\section*{Appendix: The local energy of the two-electron cusp function at the triple point}

Two electrons move in the field of a fixed point nucleus of charge $Z>1/2$ at the origin. The treatment is nonrelativistic and uses Hartree atomic units, with energies in $E_{\mathrm h}$ and lengths in $a_0$. The Hamiltonian is
\begin{equation}
H=-\tfrac12\nabla^2+V,\qquad V=-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac{1}{r_{12}},
\label{eq:H}
\end{equation}
where $\nabla=(\nabla_1,\nabla_2)$ is the gradient in the six Cartesian coordinates, $\mathbf r_{12}=\mathbf r_1-\mathbf r_2$ and $r_{12}=|\mathbf r_{12}|$. A hat marks a unit vector, and $\theta\in[0,\pi]$ is the angle between $\mathbf r_1$ and $\mathbf r_2$. The hyperradius is $\rho=(r_1^2+r_2^2)^{1/2}$, and the triple point is the configuration $\rho=0$, at which all three particles coincide. A configuration is called regular if none of $r_1$, $r_2$, $r_{12}$ vanishes. At regular configurations the local energy of a positive function $\psi$ is defined as
\begin{equation}
E_L=\frac{H\psi}{\psi}.
\label{eq:def}
\end{equation}
The spatial functions considered are symmetric under exchange of the electrons and are to be combined with the singlet spin function.

\subsection*{Problem 1. Cancelling the Coulomb singularities}

Let $\psi=e^F$ with $F=-A(r_1+r_2)+Br_{12}$ and real constants $A$ and $B$. Find the values of $A$ and $B$ for which $E_L$ is bounded, and show that $V=\tfrac12\nabla^2F$ for these values.

\paragraph{Solution.}
Differentiating the exponential twice gives $\nabla^2\psi=(\nabla^2F+|\nabla F|^2)\psi$, so that
\begin{equation}
E_L=V-\tfrac12\nabla^2F-\tfrac12|\nabla F|^2 .
\label{eq:ELF}
\end{equation}
From $\nabla_i r_i=\hat{\mathbf r}_i$ and $\nabla_1r_{12}=-\nabla_2r_{12}=\hat{\mathbf r}_{12}$ we obtain
\begin{equation}
\nabla_1F=-A\hat{\mathbf r}_1+B\hat{\mathbf r}_{12},\qquad
\nabla_2F=-A\hat{\mathbf r}_2-B\hat{\mathbf r}_{12}.
\label{eq:grad}
\end{equation}
Each of these vectors has a length of at most $|A|+|B|$. The last term of Eq.~\eqref{eq:ELF} is therefore bounded for any $A$ and $B$.

In three dimensions the divergence of $\hat{\mathbf r}$ is $2/r$. No delta function accompanies it, because the flux of $\hat{\mathbf r}$ through a sphere of radius $\delta$ is $4\pi\delta^2$ and vanishes with $\delta$. The distance $r_{12}$ depends on both electrons and receives $2/r_{12}$ from each of the two Laplacians. Hence
\begin{equation}
\nabla^2F=-A\left(\frac{2}{r_1}+\frac{2}{r_2}\right)+\frac{4B}{r_{12}},
\label{eq:lap}
\end{equation}
and Eq.~\eqref{eq:ELF} becomes
\begin{equation}
E_L=(A-Z)\left(\frac1{r_1}+\frac1{r_2}\right)+\frac{1-2B}{r_{12}}-\tfrac12|\nabla F|^2 .
\label{eq:ELAB}
\end{equation}
Each of the three distances can be sent to zero while the other two tend to nonzero values. Thus $E_L$ is bounded if and only if $A=Z$ and $B=1/2$. With these values, which are used from here on,
\begin{equation}
F=-Z(r_1+r_2)+\tfrac12r_{12},\qquad V=\tfrac12\nabla^2F .
\label{eq:F}
\end{equation}

The same values satisfy Kato's cusp conditions. At $r_1=0$ and $r_2>0$ the radial derivative is $\partial F/\partial r_1=-Z-\tfrac12\cos\theta$, whose average over the directions of $\mathbf r_1$ is $-Z$. At a fixed midpoint of the electrons away from the nucleus, $r_1+r_2$ is a smooth even function of $\mathbf r_{12}$ near $\mathbf r_{12}=0$ and has no linear term, so that $\partial F/\partial r_{12}=1/2$ at $r_{12}=0$.

\subsection*{Problem 2. The local energy in closed form}

Express the local energy of $\psi=e^F$, with $F$ from Eq.~\eqref{eq:F}, through $r_1$, $r_2$, $r_{12}$ and $\theta$.

\paragraph{Solution.}
Since $V=\tfrac12\nabla^2F$, the first two terms of Eq.~\eqref{eq:ELF} cancel and $E_L=-\tfrac12|\nabla F|^2$. Squaring the vectors of Eq.~\eqref{eq:grad} gives
\begin{equation}
|\nabla_1F|^2=Z^2+\tfrac14-Z\,\hat{\mathbf r}_1\cdot\hat{\mathbf r}_{12},\qquad
|\nabla_2F|^2=Z^2+\tfrac14+Z\,\hat{\mathbf r}_2\cdot\hat{\mathbf r}_{12}.
\label{eq:squares}
\end{equation}
The two scalar products are
\begin{equation}
\hat{\mathbf r}_1\cdot\hat{\mathbf r}_{12}=\frac{r_1-r_2\cos\theta}{r_{12}},\qquad
\hat{\mathbf r}_2\cdot\hat{\mathbf r}_{12}=\frac{r_1\cos\theta-r_2}{r_{12}}.
\label{eq:dots}
\end{equation}
Their difference defines the dimensionless function
\begin{equation}
g=(\hat{\mathbf r}_1-\hat{\mathbf r}_2)\cdot\hat{\mathbf r}_{12}
=\frac{(r_1+r_2)(1-\cos\theta)}{r_{12}} .
\label{eq:g}
\end{equation}
The sum of the two squares is $|\nabla F|^2=2Z^2+\tfrac12-Zg$, and therefore
\begin{equation}
E_L=-Z^2-\frac14+\frac Z2\,\frac{(r_1+r_2)(1-\cos\theta)}{r_{12}} .
\label{eq:EL}
\end{equation}
The constant $-Z^2$ comes from the squared gradients of the electron--nucleus terms of $F$, and the constant $-1/4$ from those of the electron--electron term. The variable part $Zg/2$ is the cross term between the two kinds of cusp.

\subsection*{Problem 3. The range of the local energy}

Find the set of values that $E_L$ takes at regular configurations, and the configurations at which it is smallest and largest.

\paragraph{Solution.}
In terms of the half angle, the law of cosines $r_{12}^2=r_1^2+r_2^2-2r_1r_2\cos\theta$ reads
\begin{equation}
r_{12}^2=(r_1+r_2)^2\sin^2\frac\theta2+(r_1-r_2)^2\cos^2\frac\theta2 .
\label{eq:half}
\end{equation}
Dropping the second term gives $r_{12}\ge(r_1+r_2)\sin(\theta/2)$, and the triangle inequality gives $r_{12}\le r_1+r_2$. With $1-\cos\theta=2\sin^2(\theta/2)$, these two bounds turn Eq.~\eqref{eq:g} into
\begin{equation}
2\sin^2\frac\theta2\;\le\;g\;\le\;2\sin\frac\theta2 .
\label{eq:bounds}
\end{equation}
It follows that $0\le g\le2$, that $g=0$ if and only if $\theta=0$, and that $g=2$ if and only if $\theta=\pi$. A configuration with $\theta=0$ is regular when the radii are nonzero and unequal, so the value zero is attained.

For $r_1=r_2$ the second term of Eq.~\eqref{eq:half} vanishes and $g=2\sin(\theta/2)$. As $\theta$ runs through $(0,\pi]$, this takes every value in $(0,2]$. The values of $E_L$ thus fill the closed interval
\begin{equation}
E_-\le E_L\le E_+,\qquad E_-=-Z^2-\tfrac14,\qquad E_+=-Z^2+Z-\tfrac14,
\label{eq:range}
\end{equation}
of width $Z$. The minimum belongs to collinear configurations with both electrons on the same side of the nucleus. The maximum belongs to collinear configurations with the nucleus between the electrons. Neither extreme value depends on the distances.

\subsection*{Problem 4. Behaviour at the coalescences}

Show that $E_L$ has no limit at $\rho=0$, and find the set of its limit values there. Compare with the two kinds of two-particle coalescence.

\paragraph{Solution.}
Introduce the hyperangle $\alpha\in(0,\pi)$ by $r_1=\rho\cos(\alpha/2)$ and $r_2=\rho\sin(\alpha/2)$. Then $2r_1r_2=\rho^2\sin\alpha$, and
\begin{equation}
r_1+r_2=\rho\sqrt{1+\sin\alpha},\qquad r_{12}=\rho\sqrt{1-\sin\alpha\cos\theta}.
\label{eq:hyper}
\end{equation}
The hyperradius cancels from the quotient in Eq.~\eqref{eq:EL}:
\begin{equation}
E_L=E_-+\frac Z2\,\frac{\sqrt{1+\sin\alpha}\,(1-\cos\theta)}{\sqrt{1-\sin\alpha\cos\theta}} .
\label{eq:ELhyper}
\end{equation}
The local energy depends on the shape of the triangle formed by the three particles and is independent of its size. It is constant along each ray $(\lambda\mathbf r_1,\lambda\mathbf r_2)$, $\lambda>0$, through a regular configuration, and each such ray approaches the triple point as $\lambda\to0$.

A ray with $\theta=0$ and $\alpha\ne\pi/2$ gives the limit $E_-$, and a ray with $\theta=\pi$ gives $E_+$. These differ by $Z$, so $E_L$ has no limit at $\rho=0$. By Problem 3, every value in $[E_-,E_+]$ is taken on some ray and is a limit value, and no sequence of configurations can give a limit outside that interval. The set of limit values is therefore the whole of $[E_-,E_+]$. In this sense the local energy is bounded but multivalued at the triple point: it has a single value at each regular configuration, but no value assigned at $\rho=0$ makes it continuous.

When the electrons meet at a point away from the nucleus, $\theta\to0$. The upper bound in Eq.~\eqref{eq:bounds} then forces $g\to0$, and $E_L\to E_-$ for any direction of approach. When electron 1 approaches the nucleus at fixed $r_2>0$ and fixed $\theta$, both $r_1+r_2$ and $r_{12}$ tend to $r_2$, and
\begin{equation}
\lim_{r_1\to0}E_L=E_-+\frac Z2(1-\cos\theta).
\label{eq:en}
\end{equation}
Thus $E_L$ extends continuously to an electron--electron coalescence away from the nucleus, whereas its limit at an electron--nucleus coalescence depends on the direction. The latter limit is a function of the single angle $\theta$. At the triple point the limit depends on $\theta$ and also, through $\alpha$, on the ratio of the two radii.

\subsection*{Problem 5. A smooth factor does not remove the spread}

Let $\tilde\psi=e^{F+U}$, where $U$ is real, invariant under simultaneous rotations of both electrons, and twice continuously differentiable in the six Cartesian coordinates near the origin. Find the limit values of its local energy $\tilde E_L$ at the triple point.

\paragraph{Solution.}
Replacing $F$ by $F+U$ in Eq.~\eqref{eq:ELF} gives
\begin{equation}
\tilde E_L=E_L-\tfrac12\nabla^2U-\nabla F\cdot\nabla U-\tfrac12|\nabla U|^2 .
\label{eq:U}
\end{equation}
Rotational invariance requires the three-dimensional vectors $\nabla_1U$ and $\nabla_2U$ at the origin to be unchanged by every rotation, so both vanish there. By continuity $\nabla U\to0$ as $\rho\to0$. Since $\nabla F$ is bounded, the last two terms of Eq.~\eqref{eq:U} tend to zero. The Laplacian of $U$ is continuous, and hence
\begin{equation}
\lim_{\rho\to0}\,(\tilde E_L-E_L)=-\tfrac12\nabla^2U(0)
\label{eq:shift}
\end{equation}
for any manner of approach. The interval of limit values is shifted rigidly and keeps its width $Z$.

For any constant $E$, at least one end of the shifted interval is at a distance of $Z/2$ or more from $E$. The supremum of $|\tilde E_L-E|$ over any neighbourhood of the triple point is therefore at least $Z/2$. An eigenfunction of $H$ has a constant local energy. Consequently, if a rotationally invariant eigenfunction $\Psi$ is positive near the triple point, the remainder $\ln\Psi-F$ cannot be twice continuously differentiable there.

\subsection*{Problem 6. Mean and variance}

Let $\bar E(\epsilon)$ and $\sigma(\epsilon)$ be the mean and the standard deviation of $E_L$, taken with the weight $\psi^2$ over the region $r_1+r_2<\epsilon$. Reduce them to one-dimensional integrals, and evaluate the mean over all space in closed form.

\paragraph{Solution.}
Use one size variable and two shape variables,
\begin{equation}
s=r_1+r_2,\qquad x=\frac{r_{12}}{s},\qquad y=\frac{r_1-r_2}{r_{12}} .
\label{eq:sxy}
\end{equation}
The triangle inequalities give $0\le x\le1$ and $-1\le y\le1$. The inverse relations are $r_1=s(1+xy)/2$, $r_2=s(1-xy)/2$ and $r_{12}=sx$, with a Jacobian of magnitude $s^2x/2$. After integration over the orientation of the triangle, the volume element is
\begin{equation}
d\tau=8\pi^2r_1r_2r_{12}\,dr_1\,dr_2\,dr_{12}=\pi^2s^5x^2(1-x^2y^2)\,ds\,dx\,dy .
\label{eq:vol}
\end{equation}
Because $1-\cos\theta=[r_{12}^2-(r_1-r_2)^2]/(2r_1r_2)$, the functions to be integrated are
\begin{equation}
g=\frac{2x(1-y^2)}{1-x^2y^2},\qquad \psi^2=e^{-(2Z-x)s}.
\label{eq:gxy}
\end{equation}
The premise $Z>1/2$ makes $2Z-x$ positive for all $x$ in its range, so $\psi$ is square integrable.

The weight $\psi^2$ is independent of $y$. Define $m_k(x)=x^2\int_{-1}^1(1-x^2y^2)\,g^k\,dy$. For $k=0$ and $k=1$ the integrand is a polynomial in $y$. For $k=2$ write $x^2(1-y^2)=(1-x^2y^2)-(1-x^2)$, expand the square, and use $\int_{-1}^1dy/(1-x^2y^2)=(2/x)\,\mathrm{artanh}\,x$. The results are
\begin{equation}
m_0=2x^2-\tfrac23x^4,\qquad m_1=\tfrac83x^3,\qquad
m_2=8\left[(1-x^2)^2\,\frac{\mathrm{artanh}\,x}{x}-1+\tfrac53x^2\right].
\label{eq:mk}
\end{equation}
The integral over $s$ is a lower incomplete gamma function,
\begin{equation}
w_\epsilon(x)=\int_0^\epsilon s^5e^{-(2Z-x)s}\,ds=\frac{\gamma\bigl(6,(2Z-x)\epsilon\bigr)}{(2Z-x)^6},
\label{eq:w}
\end{equation}
and the moments of $g$ become
\begin{equation}
M_k(\epsilon)=\int_{s<\epsilon}\psi^2g^k\,d\tau=\pi^2\int_0^1m_k(x)\,w_\epsilon(x)\,dx .
\label{eq:Mk}
\end{equation}
Since $E_L=E_-+Zg/2$, the required quantities are
\begin{equation}
\bar E(\epsilon)=E_-+\frac Z2\,\frac{M_1}{M_0},\qquad
\sigma^2(\epsilon)=\frac{Z^2}{4}\left[\frac{M_2}{M_0}-\left(\frac{M_1}{M_0}\right)^2\right].
\label{eq:stats}
\end{equation}

For all space, put $a=2Z$, so that $w_\infty=5!/(a-x)^6$. The substitution $v=x/(a-x)$ gives
\begin{equation}
I_n=\int_0^1\frac{x^n\,dx}{(a-x)^6}=a^{n-5}\int_0^{1/(a-1)}v^n(1+v)^{4-n}\,dv ,
\label{eq:In}
\end{equation}
with a polynomial integrand for $n=2,3,4$:
\begin{equation}
I_2=\frac{10a^2-5a+1}{30a^3(a-1)^5},\qquad I_3=\frac{5a-1}{20a^2(a-1)^5},\qquad I_4=\frac{1}{5a(a-1)^5}.
\label{eq:I234}
\end{equation}
Inserting these with the coefficients of Eq.~\eqref{eq:mk} yields
\begin{equation}
M_0(\infty)=\frac{\pi^2(32Z^2-10Z+1)}{Z^3(2Z-1)^5},\qquad
M_1(\infty)=\frac{4\pi^2(10Z-1)}{Z^2(2Z-1)^5},
\label{eq:M01}
\end{equation}
and therefore
\begin{equation}
\bar E(\infty)=-Z^2-\frac14+\frac{2Z^2(10Z-1)}{32Z^2-10Z+1}.
\label{eq:mean}
\end{equation}
By Problem 1, $H\psi=E_L\psi$ contains no delta function, and it is square integrable because $E_L$ is bounded. Thus $\bar E(\infty)$ equals $\langle\psi|H|\psi\rangle/\langle\psi|\psi\rangle$, and by the variational principle it is an upper bound on the bottom of the spectrum of $H$. The variance cannot exceed the mean square deviation from the midpoint of $[E_-,E_+]$, so $\sigma(\epsilon)\le Z/2$ for every $\epsilon$.

\subsection*{Problem 7. Shrinking the region onto the triple point}

Find the limits of $\bar E(\epsilon)$ and $\sigma(\epsilon)$ as $\epsilon\to0$. Bound the contribution of the region $s<\epsilon$ to the variance over all space.

\paragraph{Solution.}
Since $\rho\le s\le\sqrt2\,\rho$, the region is a neighbourhood of the triple point and contracts to it. Inside it the exponential in Eq.~\eqref{eq:w} lies between $e^{-2Z\epsilon}$ and $1$, so that
\begin{equation}
e^{-2Z\epsilon}\,\frac{\epsilon^6}{6}\le w_\epsilon(x)\le\frac{\epsilon^6}{6}.
\label{eq:wbound}
\end{equation}
Hence $6w_\epsilon/\epsilon^6\to1$ uniformly in $x$, and the ratios of the $M_k$ tend to the ratios of the integrals of the $m_k$. Termwise integration of the series $\mathrm{artanh}\,x=\sum_{j\ge0}x^{2j+1}/(2j+1)$ shows that the integrals of $x^{-1}\,\mathrm{artanh}\,x$, $x\,\mathrm{artanh}\,x$ and $x^3\,\mathrm{artanh}\,x$ over $[0,1]$ are $\pi^2/8$, $1/2$ and $1/3$. It follows that
\begin{equation}
\int_0^1m_0\,dx=\frac8{15},\qquad \int_0^1m_1\,dx=\frac23,\qquad \int_0^1m_2\,dx=\pi^2-\frac{80}{9}.
\label{eq:mint}
\end{equation}
Then $M_1/M_0\to5/4$ and $M_2/M_0\to15\pi^2/8-50/3$, and Eq.~\eqref{eq:stats} gives
\begin{equation}
\bar E(0^+)=-Z^2+\frac{5Z}{8}-\frac14,\qquad
\sigma(0^+)=\frac Z2\left(\frac{15\pi^2}{8}-\frac{50}{3}-\frac{25}{16}\right)^{1/2}=0.263\,Z .
\label{eq:limits}
\end{equation}
A function with a limit at the triple point would have a standard deviation tending to zero on these regions. The nonzero value in Eq.~\eqref{eq:limits} shows that the spread of $E_L$ is carried by a set of rays of nonzero weight.

The probability of the region is $P(\epsilon)=M_0(\epsilon)/M_0(\infty)$. Equations~\eqref{eq:wbound} and \eqref{eq:mint} bound it by
\begin{equation}
P(\epsilon)\le\frac{4\pi^2\epsilon^6}{45\,M_0(\infty)} .
\label{eq:P}
\end{equation}
The region contributes to $\sigma^2(\infty)$ its probability times its mean square deviation from the overall mean,
\begin{equation}
C(\epsilon)=P(\epsilon)\left\{\sigma^2(\epsilon)+\bigl[\bar E(\epsilon)-\bar E(\infty)\bigr]^2\right\}\le Z^2P(\epsilon).
\label{eq:C}
\end{equation}
The inequality holds because $E_L$ and $\bar E(\infty)$ both lie in an interval of width $Z$. The contribution thus vanishes at least as fast as $\epsilon^6$, although the spread within the region persists.

\subsection*{Problem 8. The ion $\mathrm{C}^{4+}$}

Apply the results to $\mathrm{C}^{4+}$, described by Eq.~\eqref{eq:H} with $Z=6$. Give the interval of limit values at the triple point, the limits along several rays, and the mean and standard deviation of $E_L$ over all space. Compare these with the region $r_1+r_2<\epsilon$ for $\epsilon=0.1\,a_0$.

\paragraph{Solution.}
Equation~\eqref{eq:range} gives
\begin{equation}
E_-=-36.25\,E_{\mathrm h},\qquad E_+=-30.25\,E_{\mathrm h}.
\label{eq:Crange}
\end{equation}
The interval has a width of $6\,E_{\mathrm h}$, or 163 eV. On a ray with the fixed ratio $q=r_2/r_1$, Eq.~\eqref{eq:EL} takes the form
\begin{equation}
E_L=E_-+\frac Z2\,\frac{(1+q)(1-\cos\theta)}{\sqrt{1+q^2-2q\cos\theta}} .
\label{eq:ray}
\end{equation}
The following values, in $E_{\mathrm h}$, hold at every $\rho>0$ on the ray and are therefore its limits at the triple point.

\begin{center}
\begin{tabular}{cccc}
\hline
$\theta$ & $q=1$ & $q=1/2$ & $q=1/10$ \\
\hline
$\pi/4$ & $-33.954$ & $-34.461$ & $-35.213$ \\
$\pi/2$ & $-32.007$ & $-32.225$ & $-32.966$ \\
$3\pi/4$ & $-30.707$ & $-30.759$ & $-31.000$ \\
$\pi$ & $-30.250$ & $-30.250$ & $-30.250$ \\
\hline
\end{tabular}
\end{center}

The column $q=1$ attains the upper bound of Eq.~\eqref{eq:bounds}, and the last row equals $E_+$ for every $q$. Rays with $\theta=0$ and $q\ne1$ give $E_-$.

The local energy climbs through the whole interval from $E_-$ to $E_+$ as the angle opens, whatever the ratio of the radii, as the figure shows by plotting Eq.~\eqref{eq:ray} against $\theta$ for $Z=6$ and the three tabulated values of $q$. The curves lie between the two bounds of Eq.~\eqref{eq:bounds}: the upper one is reached at $q=1$, and the lower one in the limit $q\to0$, which is also drawn and reproduces the electron--nucleus limit of Eq.~\eqref{eq:en}. None of the curves depends on $\rho$, so every point on them is a limit value at the triple point.

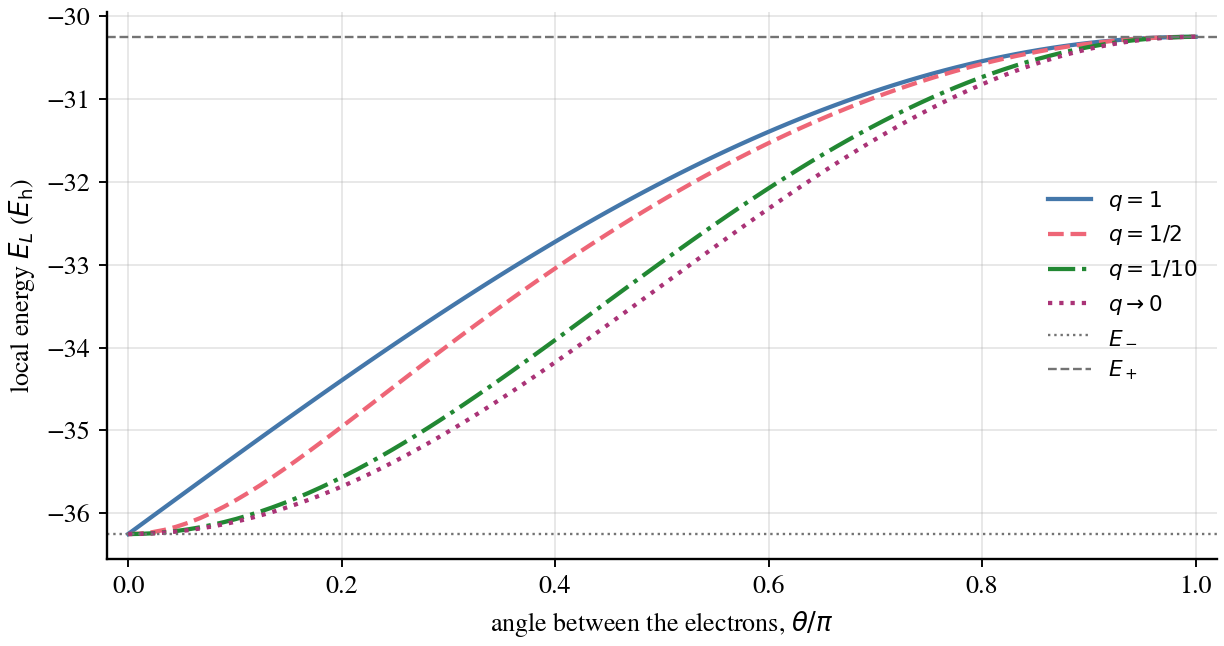

Over all space, Eq.~\eqref{eq:mean} and a quadrature of Eq.~\eqref{eq:Mk} for $M_2$ give
\begin{equation}
\bar E(\infty)=-32.363\,E_{\mathrm h},\qquad \sigma(\infty)=1.55\,E_{\mathrm h}.
\label{eq:Call}
\end{equation}
For $\epsilon=0.1\,a_0$, quadrature of the three moments gives $\bar E(\epsilon)=-32.478\,E_{\mathrm h}$ and $\sigma(\epsilon)=1.57\,E_{\mathrm h}$. The limits from Eq.~\eqref{eq:limits} are $\bar E(0^+)=-32.500\,E_{\mathrm h}$ and $\sigma(0^+)=1.58\,E_{\mathrm h}$. The standard deviation at the triple point thus differs by less than a tenth from that over all space. The region holds 0.11\% of the probability, within the bound of 0.28\% from Eq.~\eqref{eq:P}, and by Eq.~\eqref{eq:C} it supplies 0.11\% of the total variance.

For $\mathrm{C}^{4+}$ the function $e^F$ therefore has a bounded local energy and a finite variance, yet its local energy takes every value from $-36.25\,E_{\mathrm h}$ to $-30.25\,E_{\mathrm h}$ in every neighbourhood of the triple point. After multiplication by any smooth factor of the kind in Problem 5, the supremum of the deviation of the local energy from any constant is still at least $3\,E_{\mathrm h}$ in each such neighbourhood.